# Bond-length change and the optimum energy gap for high-spin to low-spin tunnelling

We calculated the zero-temperature vibrational factor $F_p(0)$ for high-spin to low-spin decay in a model $d^6$ complex, using two displaced harmonic wells with a common quantum $\hbar\omega=250$ cm⁻¹. At a gap of 5000 cm⁻¹, widening the gap lowers the factor on two of the curves in Fig. 1 and raises it on the other two. What decides the direction is the position of the maximum, which moves with the bond-length change $\Delta r$.

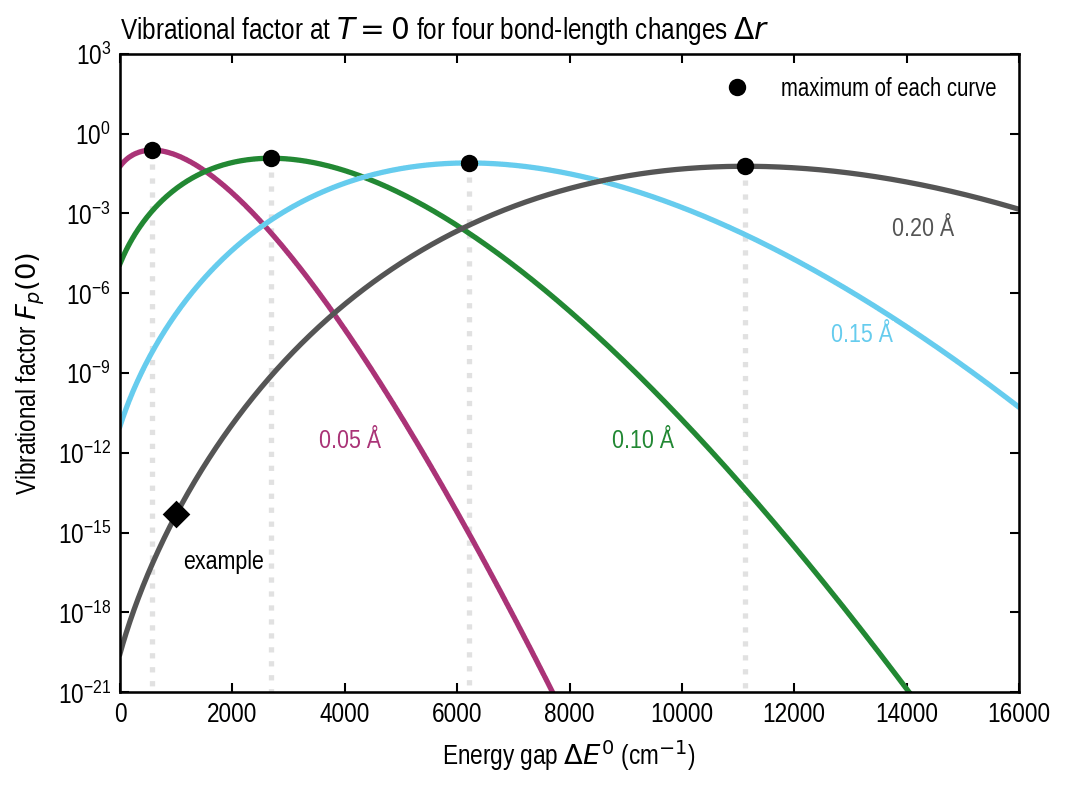

**Figure 1.** Vibrational factor against energy gap $\Delta E^0$ at $T=0$, for four values of $\Delta r$ at fixed force constant and $\hbar\omega$. Circles and dotted lines mark the maxima; the diamond marks a complex with $\Delta r=0.20$ Å and $\Delta E^0=1000$ cm⁻¹. Between whole numbers of quanta the curves are a smooth interpolation.

With $p=\Delta E^0/\hbar\omega$, each curve is a Poisson weight, $F_p(0)=e^{-S}S^p/\Gamma(p+1)$. Here $S\propto\Delta r^2$ is the elastic energy of the displacement in units of $\hbar\omega$. The maximum lies close to $p=S-\tfrac12$, so the quantity that scales as $\Delta r^2$ is the peak gap plus half a quantum, 125 cm⁻¹. The green maximum, near 2700 cm⁻¹, gives 2825 cm⁻¹. Doubling $\Delta r$ multiplies this by four, and subtracting the half quantum predicts a peak near 11 200 cm⁻¹, to be compared with the circle on the dark grey curve.

The left edge obeys a companion rule: at zero gap $F_0(0)=e^{-S}$, so the number of decades below 1 also grows as $\Delta r^2$. For a new complex with $\Delta r=0.12$ Å, both rules scale the green curve by $1.2^2=1.44$. Its maximum should lie near 3900 cm⁻¹ and its left edge near $10^{-7}$. At 5000 cm⁻¹ it therefore belongs with the falling curves. These predictions concern the vibrational factor; near a maximum the classical barrier vanishes, and the weak-coupling proportionality between factor and rate is no longer assured.